# How does trapped charge respond when fluence or the cross-section range changes?

## Question

I model electron trapping in a stressed amorphous SiO₂ gate oxide. The capture cross-sections $s$ of the traps are assumed to be distributed uniformly in $\ln s$, from $s_1$ = 10⁻¹⁸ cm² to $s_2$ = 10⁻¹⁴ cm². The oxide starts with all traps empty, and $P$ = 10¹⁶ electrons per cm² are then injected through it.

Starting from this state, I change one thing at a time:

- **A.** $P$ is raised tenfold.
- **B.** $s_1$ is lowered tenfold.
- **C.** $s_1$ is raised tenfold.
- **D.** $s_2$ is raised tenfold.
- **E.** $s_2$ is lowered tenfold.
- **F.** The injection current is doubled and the stress time is halved.

In B to E the total number of traps stays fixed, and they are spread uniformly in $\ln s$ over the new range. Does the filled fraction rise or fall, and by how much? What happens if $P$ changes by a factor of a thousand instead? And does the answer to B or D change if the wider range comes from additional traps?

## Answer

Changes A, C and D raise the filled fraction, B and E lower it, and F leaves it unchanged. The sizes follow from counting decades of cross-section, and an integral then refines them.

### Premises

Each trap captures at most one electron and doesn't release it. Its cross-section depends on neither current nor time, and every trap sees the same injected current density. With $J$ the magnitude of that current density and $q$ the elementary charge, the injected fluence is

$$P=\frac1q\int J\,dt .$$

A trap of cross-section $s$ has the filling probability $f$, which obeys

$$\frac{df}{dP}=s\,(1-f),\qquad f(0)=0\quad\Rightarrow\quad f=1-e^{-sP}.$$

### Prediction by reasoning

The product $sP$ decides whether a trap is full. One decade above $s=1/P$ the filling probability is 0.999955, and one decade below it is 0.0952. So replace the smooth transition by a step: traps with $s>1/P$ are full, and the others are empty.

In the starting state the step sits at $1/P$ = 1.00 × 10⁻¹⁶ cm². The range covers four decades, and two of them lie above the step. Since the traps are uniform in $\ln s$, the filled fraction is the number of filled decades divided by the total number of decades, here 2/4.

- **A.** The step moves down by one decade. Three of four decades are filled, so the fraction rises by 1/4.
- **B.** The range gains an empty decade. Two of five are filled, so the fraction falls by 1/10. The fixed number of traps has been spread towards cross-sections that this fluence doesn't fill.
- **C.** The range loses an empty decade. Two of three are filled, a rise of 1/6.
- **D.** The range gains a filled decade. Three of five are filled, a rise of 1/10.
- **E.** The range loses a filled decade. One of three is filled, a fall of 1/6.
- **F.** The fluence is the same, and $f$ depends on current and time through $P$ alone. The change is zero.

### The filled fraction as an integral

Write $a=s_1P$, $b=s_2P$ and $\Lambda=\ln(s_2/s_1)$. The normalised distribution in $\ln s$ has the constant density $1/\Lambda$. With $x=sP$, the filled fraction is

$$F=\frac1\Lambda\int_a^b\left(1-e^{-x}\right)\frac{dx}{x}
=1-\frac{E_1(a)-E_1(b)}{\Lambda},\qquad E_1(z)=\int_z^\infty\frac{e^{-x}}{x}\,dx .$$

To see the logarithm, define

$$\mathrm{Ein}(z)=\int_0^z\frac{1-e^{-x}}{x}\,dx ,$$

so that $F=[\mathrm{Ein}(b)-\mathrm{Ein}(a)]/\Lambda$. Euler's constant $\gamma$ = 0.577 has the integral representation

$$\gamma=\int_0^1\frac{1-e^{-x}}{x}\,dx-\int_1^\infty\frac{e^{-x}}{x}\,dx .$$

Splitting $\mathrm{Ein}(b)$ at $x=1$ and inserting this representation gives $\mathrm{Ein}(b)=\ln b+\gamma+E_1(b)$. Hence

$$F=\frac{\ln(s_2P)+\gamma}{\Lambda}+\frac{E_1(b)-\mathrm{Ein}(a)}{\Lambda}.$$

The second term is bounded, because $0<E_1(b)<e^{-b}/b$ and $0<\mathrm{Ein}(a)<a$. For $1/s_2\ll P\ll1/s_1$, that is $b\gg1$ and $a\ll1$, it tends to zero and leaves the logarithmic law

$$F_{\log}=\frac{\ln(s_2P)+\gamma}{\ln(s_2/s_1)} .$$

This is the step picture with the step moved from $1/P$ to $e^{-\gamma}/P$, which is 5.61 × 10⁻¹⁷ cm² in the starting state. There $a$ = 0.01 and $b$ = 100. The logarithmic law gives $F_{\log}$ = 0.563, and the integral gives $F$ = 0.562.

### Why the signs are fixed

Differentiating the closed form, with the other two parameters held constant each time, gives

$$\frac{\partial F}{\partial\ln P}=\frac{e^{-a}-e^{-b}}{\Lambda},$$

$$\frac{\partial F}{\partial\ln s_1}=\frac{F-(1-e^{-a})}{\Lambda},\qquad
\frac{\partial F}{\partial\ln s_2}=\frac{(1-e^{-b})-F}{\Lambda}.$$

The first is positive because $a<b$. For the other two, note that $F$ is the average of the increasing function $1-e^{-x}$ over the interval from $a$ to $b$ in $\ln x$. It therefore lies between $1-e^{-a}$ and $1-e^{-b}$, and both derivatives are positive. These signs hold for every $P>0$, inside or outside the logarithmic window.

The last two derivatives add up to the first. Multiplying all cross-sections by a common factor thus has the same effect as multiplying the fluence by that factor.

In the logarithmic window the three derivatives become $1/\Lambda$, $F/\Lambda$ and $(1-F)/\Lambda$. A shift of the lower limit is weighted by the filled fraction, and a shift of the upper limit by the empty fraction.

### Sizes for finite changes

Let one parameter be multiplied by $r$, with the state inside the logarithmic window before and after the change. The law for $F_{\log}$ then gives

$$\Delta F_P=\frac{\ln r}{\Lambda},\qquad
\Delta F_{s_1}=F_{\log}\frac{\ln r}{\Lambda-\ln r},\qquad
\Delta F_{s_2}=(1-F_{\log})\frac{\ln r}{\Lambda+\ln r}.$$

Here $F_{\log}$ and $\Lambda$ are the values before the change. The denominators contain the new width of the range, which is why raising and lowering the same limit tenfold produce changes of different size.

The table compares the three levels of prediction. Differences are taken before rounding.

| Change | $\Delta F$, step picture | $\Delta F$, logarithmic law | $\Delta F$, integral | New $F$, integral |
|---|---:|---:|---:|---:|
| A: $P$ × 10 | +1/4 | +0.250 | +0.240 | 0.802 |
| B: $s_1$ / 10 | −1/10 | -0.113 | -0.112 | 0.450 |
| C: $s_1$ × 10 | +1/6 | +0.188 | +0.175 | 0.736 |
| D: $s_2$ × 10 | +1/10 | +0.087 | +0.088 | 0.649 |
| E: $s_2$ / 10 | −1/6 | -0.146 | -0.146 | 0.415 |
| F: same $P$ | 0 | 0 | 0 | 0.562 |

All signs agree with the reasoning. The step picture makes B and D equal in size because it starts from a half-filled range. The constant $\gamma$ lifts the starting fraction above one half, so B becomes larger in size than D.

In A and C, $a$ rises tenfold. The subtracted term $\mathrm{Ein}(a)/\Lambda$ then grows, and the integral gives a smaller rise than the logarithmic law.

### A thousandfold change of fluence

**Lower fluence.** The step now lies above $s_2$, so the step picture predicts an empty oxide. In the integral, $b$ has dropped to 0.1. The logarithmic law would give -0.187, a negative fraction, because its premise $b\gg1$ is broken. For $b\ll1$ the expansion $1-e^{-x}\approx x$ gives instead

$$F\approx\frac{(s_2-s_1)P}{\Lambda}.$$

Trapping then grows in proportion to fluence. This expression yields 0.0109, and the full integral yields 0.0106. The filled fraction falls by 0.551 from its starting value.

**Higher fluence.** The step now lies below $s_1$, and the step picture predicts a full oxide. Here $a$ has risen to 10, which breaks the premise $a\ll1$. The logarithmic law would give 1.313, more than all traps. The integral leaves an empty fraction of 4.51 × 10⁻⁷, so $F$ rises by 0.438 and saturates.

The rule of one quarter per decade therefore can't be extended through three decades in either direction from this starting state.

The plot below shows the filled fraction against fluence at all three levels of prediction, with $s_1$ = 10⁻¹⁸ cm² and $s_2$ = 10⁻¹⁴ cm² held fixed. Around the starting state the integral follows the logarithmic law, but towards low and high fluence it levels off at 0 and 1, while the law continues to impossible fractions. The step picture has its corners at $P=1/s_2$ and $P=1/s_1$, and the integral rounds them off.

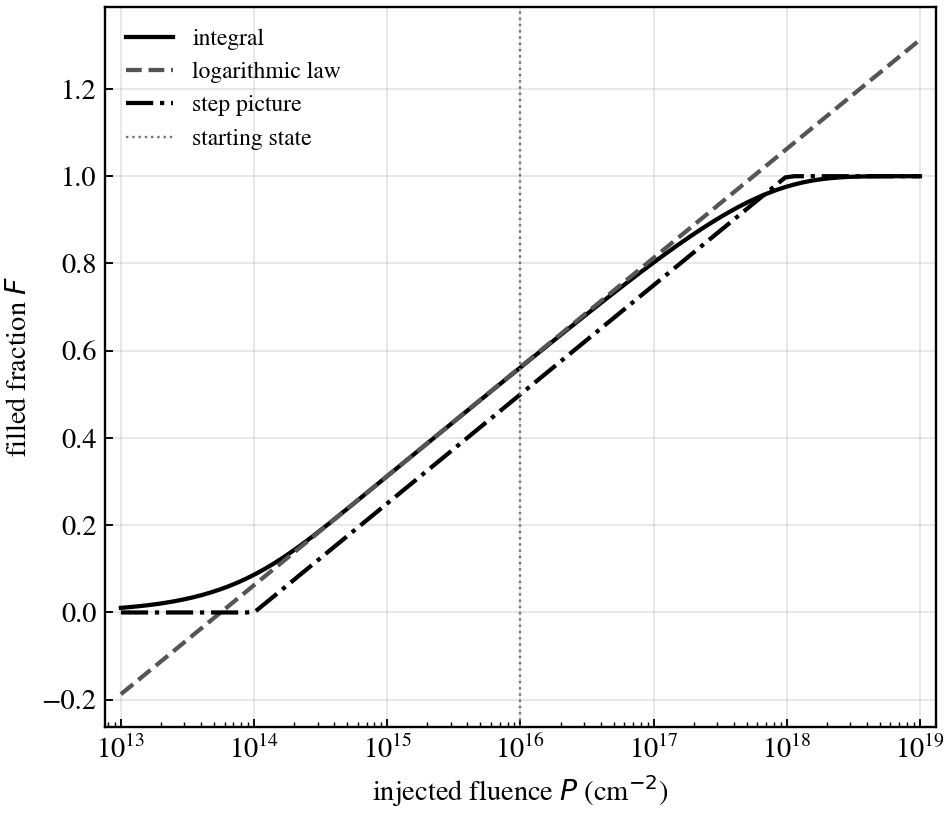

### Spreading traps or adding traps

For B and D it matters what is held fixed. Take an assumed total of $N$ = 10¹² traps per cm² in the starting state. The trapped density is $n=NF$ = 5.62 × 10¹¹ cm⁻².

If the range is widened by adding traps, the density per unit of $\ln s$, $g=N/\Lambda$, stays fixed instead of $N$. The trapped density is then

$$n=g\,[\mathrm{Ein}(b)-\mathrm{Ein}(a)] .$$

- **Lower limit extended tenfold.** With $N$ fixed, $n$ falls to 4.50 × 10¹¹ cm⁻². With $g$ fixed, it rises by 9.74 × 10⁸ cm⁻², since the added traps have $sP<a$ and are mostly empty. The sign of the response has reversed.
- **Upper limit extended tenfold.** With $N$ fixed, $n$ rises by 8.77 × 10¹⁰ cm⁻². With $g$ fixed, it rises by 2.50 × 10¹¹ cm⁻², because the added decade is filled and the original traps keep their cross-sections.

In the logarithmic window $n=g[\ln(s_2P)+\gamma]$ doesn't contain $s_1$ at fixed $g$. The fall in case B thus comes from moving a fixed number of traps to smaller cross-sections, and the lower limit by itself doesn't cause it.